# Γ–L level repulsion under CuPt order: a two-site model

CuPt order doubles the period of a III–V alloy along one ⟨111⟩ direction and folds one L valley onto Γ. For bare conduction energies $E_\Gamma<E_L$ and a coupling $VS$, where $S$ is the order parameter, the lower zone-centre level of the coupled pair is

$$E_-=\frac{E_\Gamma+E_L}{2}-\sqrt{\left(\frac{E_L-E_\Gamma}{2}\right)^2+V^2S^2}.\tag{1}$$

At small $S$ it lies $V^2S^2/(E_L-E_\Gamma)$ below $E_\Gamma$. Equation (1) is an exact eigenvalue of the following model, which has two cation sites per ordered cell.

## Premises

**Lattice.** The cations of a model zinc-blende alloy Al$_x$In$_{1-x}$P occupy a rigid fcc lattice of cubic constant $a$. Its sites are $\mathbf R=(a/2)(n_1,n_2,n_3)$, with integers of even sum. The integer $m=(n_1+n_2+n_3)/2$ labels the (111) planes. The L point $\mathbf Q=(\pi/a)(1,1,1)$ satisfies $e^{i\mathbf Q\cdot\mathbf R}=(-1)^m$, and $2\mathbf Q$ is a reciprocal lattice vector.

**Order.** Even planes have the Al fraction $x+S/2$ and odd planes have $x-S/2$. Both fractions lie between 0 and 1, so $0\le S\le 2\min(x,1-x)$.

**Electrons.** Each cation carries one orbital. The orbitals are orthonormal, and spin is omitted. The hopping $h(\mathbf R)$ between sites separated by $\mathbf R$ is real, has cubic symmetry and is independent of $S$. It may have any range.

**Site energies.** Each site has the composition-weighted mean of the orbital energies $\varepsilon_{\rm Al}$ and $\varepsilon_{\rm In}$ on its plane:

$$\varepsilon_m=\bar\varepsilon+(-1)^mVS,\qquad V=\frac{\varepsilon_{\rm Al}-\varepsilon_{\rm In}}{2}.$$

Here $\bar\varepsilon=x\varepsilon_{\rm Al}+(1-x)\varepsilon_{\rm In}$, and we take $V>0$.

At $S=0$ the model has one band,

$$E(\mathbf k)=\bar\varepsilon+\sum_{\mathbf R\ne0}h(\mathbf R)\,e^{i\mathbf k\cdot\mathbf R}.$$

We take this band to have valleys at Γ, L and X. Their energies $E_\Gamma$, $E_L$ and $E_X$ are the *bare* energies, and $E_L$ is taken to be the highest of the three.

## The two-site Hamiltonian

Let $|e\rangle$ and $|o\rangle$ be the normalised, in-phase sums of all orbitals on the even and on the odd planes. Hopping across an even number of planes maps each of these states onto itself, and hopping across an odd number exchanges them. The Hamiltonian therefore leaves their span invariant and acts within it as

$$H=\begin{pmatrix}\bar E+VS&-t\\-t&\bar E-VS\end{pmatrix},$$

with

$$\bar E=\bar\varepsilon+\sum_{m\ \rm even}h(\mathbf R),\qquad t=-\sum_{m\ \rm odd}h(\mathbf R).$$

The combination $|\Gamma\rangle=(|e\rangle+|o\rangle)/\sqrt2$ has the same amplitude on every site and is the Bloch state at $\mathbf k=0$. The combination $|L\rangle=(|e\rangle-|o\rangle)/\sqrt2$ alternates as $(-1)^m$ and is the Bloch state at $\mathbf Q$. Both repeat after two planes, so both belong to the zone centre of the ordered crystal. This is the folding of L onto Γ.

In the basis $|\Gamma\rangle,|L\rangle$,

$$H=\begin{pmatrix}E_\Gamma&VS\\VS&E_L\end{pmatrix},\qquad E_\Gamma=\bar E-t,\quad E_L=\bar E+t.\tag{2}$$

The hopping between even and odd planes thus sets the bare splitting $\Delta=E_L-E_\Gamma=2t>0$, and the contrast of the site energies sets the coupling.

## Closed-form solution

The secular equation of (2) is

$$(E_\Gamma-E)(E_L-E)=V^2S^2.\tag{3}$$

Its roots are $E_\pm=\bar E\pm\Omega$, with $\Omega=\sqrt{t^2+V^2S^2}$. Since $\bar E=(E_\Gamma+E_L)/2$ and $t=\Delta/2$, the lower root is (1). The trace is independent of $S$, so the upper level rises by as much as the lower one falls.

Write the drop as $\delta=E_\Gamma-E_-=\Omega-t$. For $2VS<\Delta$ the binomial series gives

$$\delta=\frac{V^2S^2}{\Delta}-\frac{V^4S^4}{\Delta^3}+\dots$$

Call the first term $\delta_2$. Equation (3) reads $\delta(\Delta+\delta)=V^2S^2$, so for every $S>0$

$$\frac{\delta_2}{\delta}=1+\frac{\delta}{\Delta}.\tag{4}$$

The quadratic law therefore overestimates the drop by the fraction $\delta/\Delta$.

The lower eigenstate is $\cos\theta\,|\Gamma\rangle-\sin\theta\,|L\rangle$, with $\tan2\theta=VS/t$ and $0\le\theta<\pi/4$. Its Γ weight $w_\Gamma$ and its probability $P_o$ on the odd planes are

$$w_\Gamma=\frac12\left(1+\frac{t}{\Omega}\right),\qquad P_o=\frac12\left(1+\frac{VS}{\Omega}\right).$$

The admixture of L moves the electron onto the In-rich planes, where the site energy is lower. The excess probability $P_o-1/2$ starts linearly in $S$, while the drop in energy starts quadratically.

## The X valleys and the crossover

Define the crossover as the point at which the Γ-derived and X-derived lower levels coincide. The term $(-1)^mVS$ couples every Bloch state $\mathbf k$ to $\mathbf k+\mathbf Q$ with the same element $VS$. For the X point $(2\pi/a)(1,0,0)$ the partner is $(\pi/a)(3,1,1)$. Subtracting the reciprocal lattice vector $(4\pi/a)(1,0,0)$ turns it into $(\pi/a)(-1,1,1)$, which is another L point.

The three X valleys thus pair with the three remaining L valleys, whose bare energy is $E_L$ by cubic symmetry. The lower levels are $E_-=f(E_\Gamma)$ and $E_-^X=f(E_X)$, where

$$f(E)=\frac{E+E_L}{2}-\sqrt{u^2+V^2S^2},\qquad u=\frac{E_L-E}{2}.$$

The slope of this function is

$$f'(E)=\frac12\left(1+\frac{u}{\sqrt{u^2+V^2S^2}}\right),$$

which lies between 1/2 and 1 for $E<E_L$ and $S>0$. By the mean value theorem, order multiplies the separation $E_\Gamma-E_X$ by a factor in that interval and preserves its sign. In this model, order lowers both levels and leaves the crossover composition where it was at $S=0$.

## Numbers for a model AlInP

Take $x$ = 0.5, which allows $S$ to reach 1. The assumed parameters are $E_\Gamma$ = 2.30 eV, $E_X$ = 2.28 eV and $E_L$ = 2.60 eV, measured from a fixed reference, and $V$ = 0.20 eV. All values below belong to this model. It lies on the indirect side of the crossover, with X below Γ by 20.0 meV, and it has $\Delta$ = 300 meV.

| $S$ | $\delta$ (meV) | $\delta_2$ (meV) | $w_\Gamma$ | $P_o$ | $E_--E_-^X$ (meV) |
|---|---|---|---|---|---|
| 0.25 | 8.1 | 8.3 | 0.974 | 0.658 | 19.5 |
| 0.5 | 30.3 | 33.3 | 0.916 | 0.777 | 18.4 |
| 0.75 | 62.1 | 75.0 | 0.854 | 0.854 | 17.2 |
| 1 | 100.0 | 133.3 | 0.800 | 0.900 | 16.1 |

By (4), the quadratic law is too large by 2.7 % at $S$ = 0.25 and by 33 % at $S$ = 1. At $S$ = 0.5 the drop of the Γ-derived level already exceeds the bare Γ–X separation. The X-derived level has fallen by 28.7 meV at the same time and remains the lower of the two.

## Comparison with the general statement

Let a one-electron Hamiltonian have the fcc periodicity and any number of bands. Let order add a real potential $S\,U(\mathbf r)$ with $U(\mathbf r+\mathbf R)=(-1)^mU(\mathbf r)$. By Bloch's theorem, $U$ connects states whose wave vectors differ by $\mathbf Q$, up to a reciprocal lattice vector, and its diagonal elements vanish.

Restricting the problem to one Γ state and one L state then gives the matrix (2), with $V=\langle\Gamma|U|L\rangle$ made real by a choice of phase. The general two-level statement (1) follows from that restriction. The two-site model differs from the general setting in two respects.

**The pair is closed in the model.** With several bands, take a non-degenerate Γ level that coincides with none of the L levels $E_{L,n}$. Second-order perturbation theory gives

$$\delta_2=S^2\sum_n\frac{|\langle\Gamma|U|L,n\rangle|^2}{E_{L,n}-E_\Gamma}.$$

L states above $E_\Gamma$ push the level down, and those below push it up. The two-level formula keeps one term of this sum. The model has a single band, so it has no other term and (1) holds at every allowed $S$.

**The couplings are equal in the model.** In the general setting an X–L pair has its own element $V_X$, chosen real and non-negative. Treat both pairs as two-level systems and let their lower levels meet at the energy $E_c$ when $S=S_c$. Equation (3) for each pair gives

$$E_\Gamma-E_c=\frac{V^2S_c^2}{E_L-E_c},\qquad E_X-E_c=\frac{V_X^2S_c^2}{E_L-E_c}.$$

For $E_X<E_\Gamma$ and $V_X<V$, the ratio and the difference of these equations yield

$$E_c=\frac{V^2E_X-V_X^2E_\Gamma}{V^2-V_X^2},\qquad S_c=\sqrt{\frac{(E_\Gamma-E_X)(E_L-E_c)}{V^2-V_X^2}}.$$

With an assumed $V_X$ = 0.10 eV and the other parameters unchanged, the levels cross at $S_c$ = 0.467, and beyond it the Γ-derived level is the lower one. As $V_X$ approaches $V$, $S_c$ grows without bound, in agreement with the absence of a crossing in the two-site model.

The X-derived level stays below the Γ-derived one at every $S$ when the couplings are equal, but with the weaker $V_X$ = 0.10 eV it falls more slowly and is overtaken at $S_c$ = 0.467. The curves are the lower levels of the two-level pairs against $S$, with $E_\Gamma$ = 2.30 eV, $E_X$ = 2.28 eV, $E_L$ = 2.60 eV and $V$ = 0.20 eV held fixed.

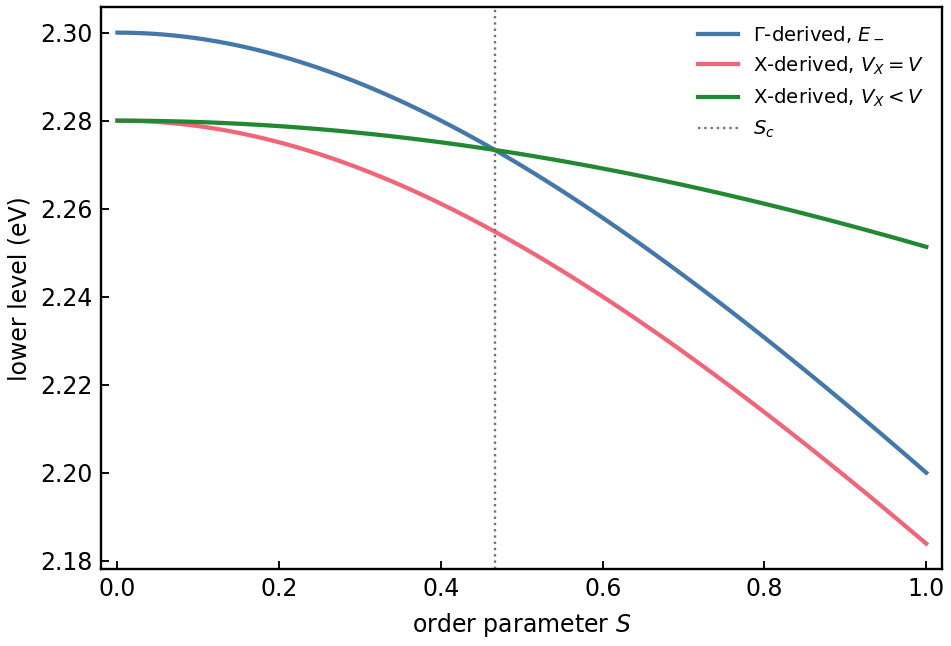

